## Appendix: How trimmed line edges respond to a change in process conditions

### The question

A block copolymer pattern has been developed into polystyrene lines. A plasma then trims each line from both sides, equally at the two edges. At every position along a line, the local width contracts by the same factor about the local centre. One condition is now changed at a time:

1. the trim goes deeper;
2. one of the two initial errors is halved;
3. the plasma removes material by a different law;
4. centre and width fluctuations become correlated;
5. the trim becomes one-sided in part.

Does the edge error rise or fall, and by how much?

### Conventions and the base result

The coordinate $x$ runs across the lines, positive to the right. At a given position along a line, $c$ is the deviation of the local centre from its design position, and $w>0$ is the local width. Over all positions, $c$ has mean zero and standard deviation $\sigma_c$, the placement error. The width has mean $\bar w$ and standard deviation $\sigma_w$, the width error. The edge error $\sigma_e$ is the standard deviation of an edge position about its own mean. Primes mark quantities after the trim.

The edges start at $x_{R,L}=c\pm w/2$. Each side loses $(1-s)w/2$, with $0<s\le 1$ the same everywhere, so that

$$c'=c,\qquad w'=sw,\qquad x'_{R,L}=c\pm \frac{sw}{2}.$$

If $c$ and $w$ are uncorrelated, the variances of the two terms add:

$$\sigma_e^2=\sigma_c^2+\frac{s^2\sigma_w^2}{4}. \tag{1}$$

The width error falls to $s\sigma_w$, while the placement error stays at $\sigma_c$ because no centre has moved. As $s\to0$ the edge error approaches $\sigma_c$ from above, so $\sigma_c$ is its floor. The relative width error, $s\sigma_w/(s\bar w)=\sigma_w/\bar w$, does not change.

The logarithmic derivative of equation (1) gives the response to a small change in $s$:

$$\frac{d\ln\sigma_e}{d\ln s}=\frac{s^2\sigma_w^2/4}{\sigma_c^2+s^2\sigma_w^2/4}. \tag{2}$$

This is the share of the edge variance that comes from width.

The model system has an assumed mean width $\bar w$ of 15 nm, an assumed placement error $\sigma_c$ of 0.9 nm and an assumed width error $\sigma_w$ of 2.0 nm. The base trim has $s$ = 0.8. It lowers the edge error from 1.35 nm to 1.20 nm, and the width share is then 44.1 %. All numbers below belong to this model.

### Change 1: a deeper trim

The factor $s$ is lowered from 0.8 to 0.5.

**Reasoning.** The width term in equation (1) shrinks and the centre term stays, so the edge error falls. By equation (2), its logarithmic response to $s$ is smaller than one: the edge error falls by a smaller factor than the width error does. The total gain still available is the distance from the base value to the floor, 0.304 nm.

**Calculation.** The width part of the variance is multiplied by $(s_{\rm new}/s_{\rm old})^2$ = 0.391. The edge error becomes 1.03 nm, a fall of 0.175 nm. The mean line width falls from 12 nm to 7.50 nm. The placement error remains 0.9 nm.

### Change 2: one initial error is halved

The trim stays at $s$ = 0.8. Before it, either $\sigma_w$ or $\sigma_c$ is halved.

**Reasoning.** Halving an error removes three quarters of its term in the variance, so both changes lower the edge error. The larger term gives the larger gain. Without a trim the terms to compare are $\sigma_w/2$ = 1 nm and $\sigma_c$ = 0.9 nm, and width wins. After the base trim the width term is $s\sigma_w/2$ = 0.800 nm, and placement wins. The trim has reversed the order of merit.

**Calculation.** With $\sigma_w$ halved, the edge error after the trim is 0.985 nm. With $\sigma_c$ halved, it is 0.918 nm. The two gains are equal when $s\sigma_w/2=\sigma_c$, that is, at

$$s_\times=\frac{2\sigma_c}{\sigma_w}.$$

Here $s_\times$ = 0.900. For any smaller $s$, halving the placement error gives the larger gain.

### Change 3: a different removal law

The plasma now removes the same thickness $r_0$ from every edge, whatever the local width. To keep the mean final width, $r_0=(1-s)\bar w/2$ = 1.50 nm. All initial widths are taken to exceed $2r_0$, so that no line is cut through.

**Reasoning.** A wide and a narrow place lose equal amounts, so the difference between them survives in full. The benefit of the base trim disappears, and the edge error rises to its untrimmed value.

**Calculation.** From $w'=w-2r_0$ it follows that $\sigma_{w'}=\sigma_w$. The edge error is 1.35 nm instead of 1.20 nm, a rise of 0.141 nm. The relative width error also rises, from 13.3 % to 16.7 %.

Both laws are cases of a removal per side that is linear in the local width,

$$r=r_0+\kappa\,(w-\bar w),$$

which gives

$$w'-\bar w'=(1-2\kappa)(w-\bar w),\qquad \sigma_e^2=\sigma_c^2+\frac{(1-2\kappa)^2\sigma_w^2}{4}. \tag{3}$$

Constant removal has $\kappa=0$, and proportional contraction has $\kappa=(1-s)/2$. What reduces the width error is therefore the slope of removal against width, not the reduction of the mean width. At $\kappa=1/2$ every place ends with the same width $\bar w-2r_0$, and the edge error equals $\sigma_c$ at a finite line width. This case requires that no initial width lies below $\bar w-2r_0$, since otherwise $r$ would be negative. For every $\kappa$, the second term of equation (3) is at least zero, so the floor remains.

### Change 4: correlated centres and widths

The proportional trim with $s$ = 0.8 is restored. Wide places now tend to sit to the right of their design position, with an assumed correlation coefficient $\rho$ = 0.6 between $c$ and $w$.

**Reasoning.** At a wide place, the right edge is pushed outwards by the width and also carried to the right by the centre. The two errors reinforce each other there. At the left edge they oppose each other. The right edge error must rise and the left one must fall, with equal and opposite changes in variance. The centres themselves do not respond to the trim, so the placement error stays the same.

**Calculation.** The covariance of $c$ and $w$ is $\rho\sigma_c\sigma_w$, hence

$$\sigma_{R,L}^2=\sigma_c^2+\frac{s^2\sigma_w^2}{4}\pm\rho s\sigma_c\sigma_w. \tag{4}$$

The right edge error is 1.52 nm and the left one 0.766 nm. The left edge now lies below $\sigma_c$. The mean of the two variances still obeys equation (1) and keeps its floor, but a single edge does not.

For the left edge, equation (4) is a parabola in $s$ with its minimum at

$$s_*=\frac{2\rho\sigma_c}{\sigma_w},\qquad \sigma_{L,\min}=\sigma_c\sqrt{1-\rho^2}.$$

In the model $s_*$ = 0.540 and $\sigma_{L,\min}$ = 0.720 nm. Trimming beyond this point makes the left edge worse, because too little width fluctuation is left to compensate the centre fluctuation. As $s\to0$ the left edge error returns to $\sigma_c$.

The edge error after the proportional trim is plotted against $s$ for correlated errors with $\rho$ = 0.6 and for uncorrelated ones, with $\sigma_c$ = 0.9 nm and $\sigma_w$ = 2.0 nm held fixed. As $s$ decreases, the right edge error and the uncorrelated edge error fall steadily towards $\sigma_c$, whereas the left edge error passes through its minimum at $s_*$ and rises back to $\sigma_c$ from below.

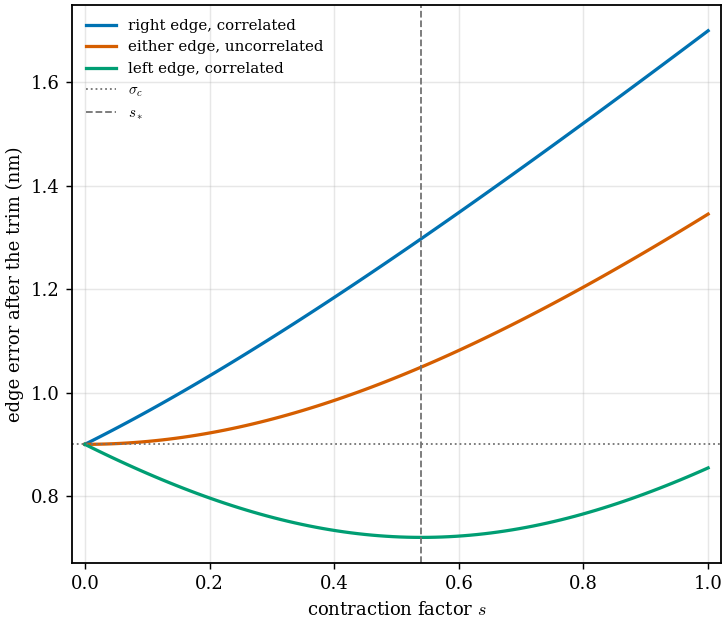

### Change 5: a partly one-sided trim

Centres and widths are again uncorrelated. The width still contracts by $s$ = 0.8, but about the point $c+aw/2$, with an assumed asymmetry $a$ = 0.5. The value $a=0$ is the symmetric trim, and $a=1$ leaves the right edge in place. The left side loses $(1-s)(1+a)w/2$ and the right side $(1-s)(1-a)w/2$. On average these are 2.25 nm and 0.750 nm.

**Reasoning.** More material leaves on the left, so the centre moves to the right. The mean movement is a systematic displacement. Wide places move further than narrow ones, so part of the width error turns into placement error. Both effects are proportional to $a(1-s)/2$, one multiplied by $\bar w$ and the other by $\sigma_w$. Since $\bar w$ exceeds $\sigma_w$ in the model, the systematic part is the larger. The width error is the same as in the base case.

**Calculation.** The mean of the two new edge positions is

$$c'=c+\frac{a(1-s)}{2}\,w,$$

so that

$$\overline{c'}=\frac{a(1-s)\bar w}{2},\qquad \sigma_{c'}^2=\sigma_c^2+\frac{a^2(1-s)^2\sigma_w^2}{4}. \tag{5}$$

The mean displacement is 0.750 nm. The random placement error rises from 0.9 nm to 0.9055 nm. Together they give a root-mean-square deviation from the design position of 1.18 nm. If the mean displacement is removed by a shift of the whole pattern, the random part remains.

The edges respond differently:

$$\sigma_{R,L}^2=\sigma_c^2+\frac{[s\pm a(1-s)]^2\sigma_w^2}{4}.$$

The right edge, which is trimmed less, keeps more of the width error.

### Summary of the responses

All entries are standard deviations in nm after the trim. The mean displacement of Change 5 is not included.

| Condition | Placement | Width | Left edge | Right edge |
|---|---|---|---|---|
| Base trim | 0.900 | 1.600 | 1.204 | 1.204 |
| 1: deeper trim | 0.900 | 1.000 | 1.030 | 1.030 |
| 2: $\sigma_w$ halved | 0.900 | 0.800 | 0.985 | 0.985 |
| 2: $\sigma_c$ halved | 0.450 | 1.600 | 0.918 | 0.918 |
| 3: constant removal | 0.900 | 2.000 | 1.345 | 1.345 |
| 4: correlated errors | 0.900 | 1.600 | 0.766 | 1.521 |
| 5: partly one-sided | 0.906 | 1.600 | 1.140 | 1.273 |

Of these changes, the one that lowers the placement error acts on the centres before the trim. The symmetric trims leave it unchanged, and the partly one-sided trim raises it.